Two-dimensional polaron: zero modes, the fluctuation correction and a missing projector

1. Model and conventions

An electron of band mass m moves in a two-dimensional polar layer and couples to optical phonons of energy ħω. The layer is a square cell of side L with periodic boundaries, and k₀ = 2π/L. The model retains the four wave vectors ±k₀ along x and ±k₀ along y. Energies are in units of ħω, and r₀ = √(ħ/2mω).

For each direction d = x, y the two phonons combine into a cosine mode and a sine mode with real coordinates Q and momenta P, where [Q, P] = i. With θ_d = k₀x_d,

H = −b(∂²/∂θ_x² + ∂²/∂θ_y²) + ½ Σ_j (P_j² + Q_j² − 1) − g Σ_j Q_j f_j.

The f_j are cos θ_x, cos θ_y, sin θ_x and sin θ_y, and b = (k₀r₀)². The −1 removes the zero-point energy of the uncoupled phonons.

The Fröhlich coupling |V_k|² = 2παr₀(ħω)²/(L²k) gives g = 2|V_k|/ħω at k = k₀, hence g² = 4αr₀/L. The assumed parameters are b = 10 and g² = 40. They correspond to L/r₀ = 1.99 and α = 19.9.

Two premises enter: the electron follows the field adiabatically, and the energy surface is expanded to second order about its minimum.

2. The Pekar minimum

For a fixed field the electronic ground state has energy ε(Q), and the classical energy is ε(Q) + ½ΣQ_j². Stationarity requires Q_j = g⟨f_j⟩. Place the minimum at zero sine coordinates and equal cosine coordinates R₀ = gc, with c = ⟨cos θ⟩.

The electronic Hamiltonian H_el is then a sum of two copies of

h = −b ∂²/∂θ² − U cos θ, U = g²c.

Its ground state is ψ = u(θ_x)u(θ_y), with energy E_el = 2e₀. In plane waves exp(inθ) with |n| ≤ 6, iterating U → g²c gives c = 0.801. The lowest electronic gap is 22.6 ħω, and

E_Pekar = 2e₀ + R₀² = −14.4 ħω.

3. Wrong attempt: this derivation contains an error

Let q_j be the displacement of mode j from the minimum. The attempt writes the second-order energy as ½ Σ q_i(δ_ij − K_ij)q_j with

K_ij = 2g² ⟨ψ| f_i (H_el − E_el − δ)⁻¹ f_j |ψ⟩. (A)

The offset δ = 0.1 ħω is an assumed parameter that keeps the inverse finite.

The sine modes need no offset, because f_jψ is orthogonal to ψ. Section 5 shows that they have K = 1, so each contributes −½.

The cosine modes form a 2 × 2 block. Let K_δ be the part of a diagonal element that comes from excited states. The ground state adds −2g²c²/δ to every element of the block, including the off-diagonal ones. The eigenvalues are

antiphase (q_x = −q_y): K₋ = K_δ = 0.129
in phase (q_x = q_y): K₊ = K_δ − 4R₀²/δ = −1030

The attempt then finds

½ Tr(√(1 − K) − 1) = 14.5 ħω (wrong)
E = 0.0622 ħω (wrong)

4. The symptom

Take the product of ψ and the coherent phonon state centred at the Pekar field. Its expectation value of H is E_Pekar, so by the variational theorem the ground-state energy of H cannot exceed E_Pekar. The attempt places it 14.5 ħω above that bound.

A second check is to vary δ. Reducing it to δ/4 changes the claimed correction from 14.5 to 30.5 ħω. As δ → 0 the correction grows as R₀/√δ, so it has no limit.

5. The faulty line and the mended derivation

The faulty line is (A). Its inverse acts on all electronic states, including ψ itself.

Let the field displacement perturb the electron by B = −gΣq_jf_j. First-order perturbation theory gives

(H_el − E_el)ψ₁ = −(B − ⟨B⟩)ψ.

The first-order energy ⟨B⟩ removes the ψ component from the right-hand side. With Q̂ = 1 − |ψ⟩⟨ψ|, the right-hand side is −Q̂Bψ, and the second-order energy is

ε₂ = ⟨ψ|B|ψ₁⟩ = −⟨ψ| B Q̂ (H_el − E_el)⁻¹ Q̂ B |ψ⟩.

Adding ½Σq_j² gives the correct response operator:

K_ij = 2g² ⟨ψ| f_i Q̂ (H_el − E_el)⁻¹ Q̂ f_j |ψ⟩. (B)

No offset is needed. Since H_el − E_el is positive on the excited states, K has no negative eigenvalue. The value K₊ found in the attempt was therefore inadmissible.

Sine modes. Differentiating (h − e₀)u = 0 with respect to θ gives

(h − e₀)u′ = −U sin θ u.

Hence (h − e₀)⁻¹ sin θ u = −u′/U, and integration by parts gives

K = −(2g²/U) ∫ u sin θ u′ dθ = (g²/U) ∫ u² cos θ dθ = g²c/U = 1.

There is one such mode for each direction of translation, so the model has two zero modes.

Cosine modes. The operator cos θ_x excites the x factor of ψ, and cos θ_y excites the y factor. After projection these excited states are orthogonal, so the off-diagonal elements vanish. Both modes have K_c = 0.128.

Parity removes the elements between sine and cosine modes, and also those between the two sine modes. Each mode is now an oscillator with squared frequency 1 − K in units of ω². Its zero-point energy, less that of the uncoupled phonon, is ½(√(1 − K) − 1). The sum is

½ Tr(√(1 − K) − 1) = −1 + (√(1 − K_c) − 1) = −1.07 ħω.

The two zero modes supply the −1, and the total energy at rest is −15.5 ħω, below the variational bound.

6. Zero modes as collective coordinates

A zero mode has no restoring force, so its displacement is replaced by a position X_d. The cosine and sine coordinates become R₀ cos k₀X_d and R₀ sin k₀X_d, and the potential well moves to x_d = X_d.

At velocity v the field has kinetic energy (ħ/2ω)(k₀R₀v)² = ½Mv². This gives the Landau–Pekar mass of the retained modes:

M = ħk₀²R₀²/ω, M/m = 2bR₀² = 514.

In the adiabatic state Φ(X)ψ(x − X) the total momentum acts as −iħ∂/∂X on Φ. Therefore

E(P) = E_Pekar + ½ħω Tr(√(1 − K) − 1) + P²/2M,

where E_Pekar is now an energy with its unit, and each component of P is an integer multiple of 2πħ/L. The −½ħω per zero mode remains, because it is the removed zero-point energy of the uncoupled phonon.

7. Size of the error

wrong correction: 14.5 ħω
mended correction: −1.07 ħω
error: 15.6 ħω

For an assumed phonon energy of 40 meV the error is 623 meV. Its magnitude is 14.6 times that of the mended correction.

The offset alone does not cause this error. With Q̂ in place on both sides of the inverse, the same δ in the cosine block changes the correction by 1.7 × 10⁻⁴ ħω. The rest comes from the ground-state term that Q̂ removes.

δ is varied on a logarithmic axis at fixed b = 10 and g² = 40, and the fluctuation correction is plotted without and with the projector Q̂. Without Q̂ the correction is positive and rises ever more steeply as δ is reduced. With Q̂ on both sides of the inverse it stays negative and is flat on this scale.

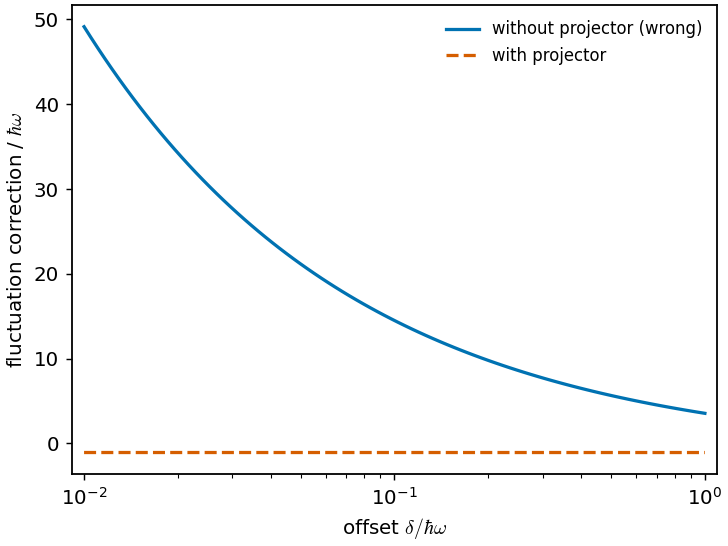

